The next calculation should give the stiffness $d\sigma_{xx}/d\epsilon_{xx}$ of our model cell to within 2 GPa. The setting to choose is the energy error at which the self-consistency loop may stop. The cell has a volume of $\Omega=336$ bohr³ and holds two soft ions and two electrons, treated in the local density approximation. It is a test system, not a real material.

**Stress tolerance.** I propose strains of $+0.5\%$ and $-0.5\%$, with the ions at fixed fractional coordinates and the same plane-wave labels in both cells. The stiffness is the stress difference divided by 0.01. If each stress is wrong by up to 0.01 GPa, with opposite signs, the stiffness is wrong by up to $0.02/0.01=2$ GPa. A tolerance of 0.1 GPa, adequate for quoting the stress itself, would allow 20 GPa.

**Stopping threshold.** In panel (c), follow the dotted line to where it meets the black one. Take the first labelled decade to the left of that crossing as the threshold. The black line has half a decade of rise per decade of run, so each further digit in the stress costs two in the energy.

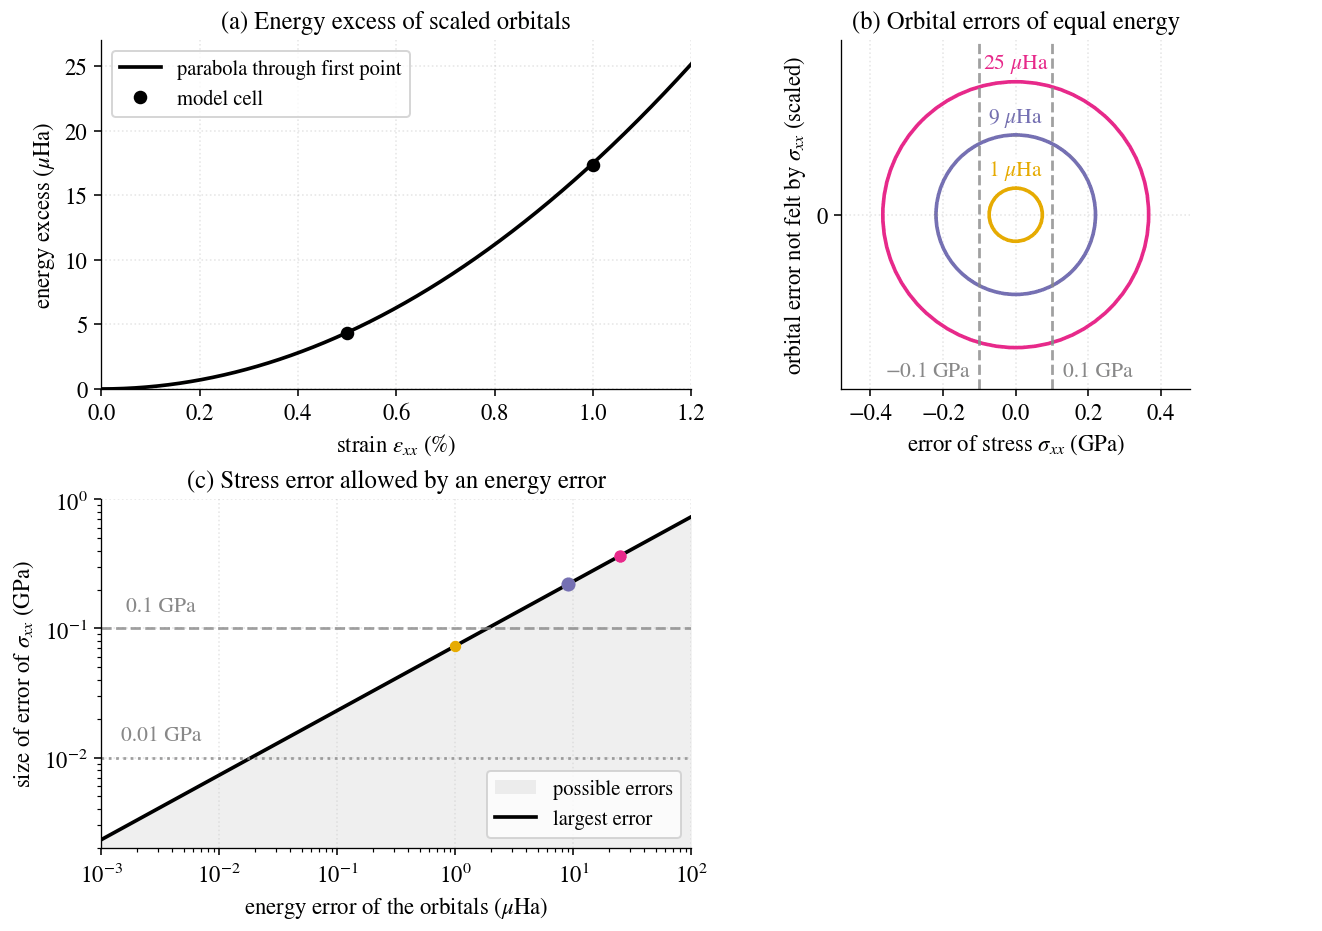

**Starting orbitals.** The cheap start is to stretch the converged orbitals of the unstrained cell along with the lattice. Panel (a) gives their energy excess $u$ at strain $s=0.005$ as about 4.4 µHa. Their stress error follows from the same point:

$$\delta\sigma_{xx}=\frac{2u}{s\,\Omega}=\frac{2\times4.4\times10^{-6}}{0.005\times336}\ \text{Ha/bohr}^3\approx0.15\ \text{GPa}.$$

Now find 4.4 µHa on the horizontal axis of panel (c) and go up to the black line. The stretched orbitals have the largest stress error that their energy permits. The reason is that the coupling which makes orbitals relax under strain is also the one through which an orbital error enters the stress. In panel (b), this start sits where its circle meets the horizontal axis, outside the dashed lines. An error of equal energy at the top of the circle would leave $\sigma_{xx}$ untouched to first order.

The error also changes sign with the strain, so the central difference adds the two contributions. Without any relaxation, the stiffness would come out too high by $0.15/0.005\approx30$ GPa.

**Why not a larger strain?** At $\pm1\%$ the same stiffness target tolerates twice the stress error, hence four times the energy error. But panel (a) shows that the starting excess is also about four times larger. The factor by which the loop must reduce the energy error is therefore unchanged: a little over 200, which you can check by dividing 4.4 µHa by the crossing you read. If the loop converges at a similar rate in both cells, the larger strain saves no iterations, and it makes the error from the cubic term of the stress–strain relation, which the central difference does not cancel, four times larger. Stay at $\pm0.5\%$.

**Runs**

1. Converge the unstrained cell and stretch its orbitals to both strains.
2. At each strain, converge a reference two decades below the chosen threshold. Its own stress error is then bounded ten times more tightly.
3. Repeat from the stretched orbitals, recording energy and stress at every iteration. Evaluate both from the current orbitals, and subtract the reference values.
4. Plot the size of the stress error against the energy error on the axes of panel (c).

The energy change between successive iterations is not the horizontal coordinate of that panel. A slowly converging loop can take tiny steps while still far from the minimum.

**Decisions**

- *The first point lies on the black line and later ones on or below it:* keep the threshold. If the later points lie far below at both strains, it may be loosened for this cell and this solver, but the bound alone doesn't justify that.
- *Points lie clearly above the line:* stop and check that the energy and stress expressions belong to the same functional and the same orbitals.

For another material, do not carry the threshold over. Calculate one stretched-orbital excess $u$ at a small strain $s$, as in panel (a). With $\delta\sigma$ now the stress error you can tolerate, the permitted energy error is

$$u_{\max}=u\left(\frac{\delta\sigma\,s\,\Omega}{2u}\right)^2 .$$

One trial strain, converged tightly to give the reference energy for $u$, thus sets the threshold for the production runs.